# Locating the weak tension in a compressed molecule

Two unit charges a distance $R$ apart share two electrons, described by Thomas–Fermi theory with a full-weight gradient term and no exchange. On the midplane, that term contributes the stress $P_{zz}=-\tfrac14\partial_z^2 n$, where $n$ is the density and $z$ runs along the bond. Integrated over the plane, it pulls with 0.0134 hartree/bohr at $R=3$ bohr, but only 0.0085 at 2 bohr. Why less when closer?

Two model densities reproduce both totals. In A, each nucleus carries a cloud $\propto e^{-ar}$. At distance $r$ from both nuclei,

$$\frac{\partial_z^2 n}{n}=a^2\cos^2\theta-\frac{a}{r}\sin^2\theta,\qquad \cos\theta=\frac{R}{2r}.$$

Near the axis the first term wins and the plane pulls; farther out the second wins and it pushes. B keeps A's midplane density but makes $\partial_z^2n/n$ uniform, so its stress has one sign.

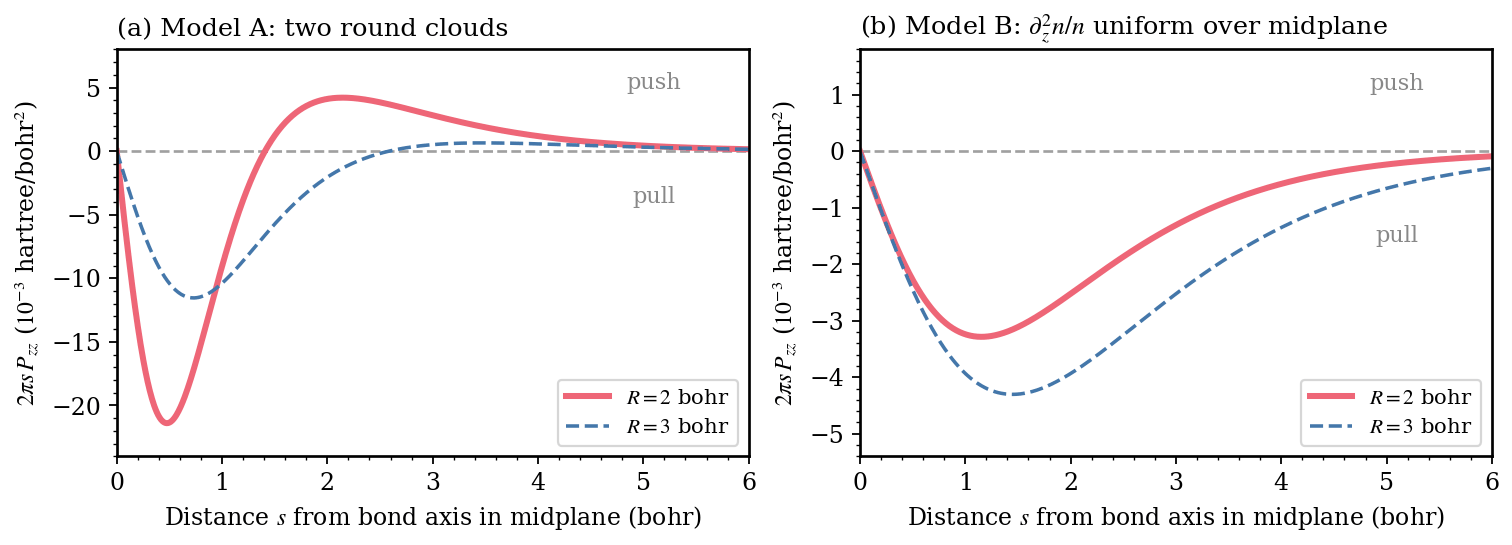

The ring factor $2\pi s$ turns areas under the curves into forces. Treat the salmon hump above zero in (a) as a triangle with a 4 bohr base: its area is about $8\times10^{-3}$ hartree/bohr. The trough must then hold about $-17\times10^{-3}$, and half the pull is cancelled. In (b) nothing cancels; the pull is simply weak.

To decide, compute the self-consistent density at $R=2$ bohr. The midplane alone won't do, since A and B agree there. Step off it, at the radius where the salmon hump in (a) peaks. Multiplying the two salmon heights at that radius by $-4/(2\pi s)$ gives $\partial_z^2n\approx-1.3\times10^{-3}$ bohr$^{-5}$ for A and $+0.7\times10^{-3}$ for B. Over a 0.2 bohr step, $n$ therefore falls by about $2.6\times10^{-5}$ bohr$^{-3}$ or rises by $1.4\times10^{-5}$. Density differences must be converged to well below $10^{-5}$.

A fall supports cancellation; a rise there counts against A's pattern. Compare $\partial_z^2n$, not local "push": another valid stress tensor can redistribute the force over the plane.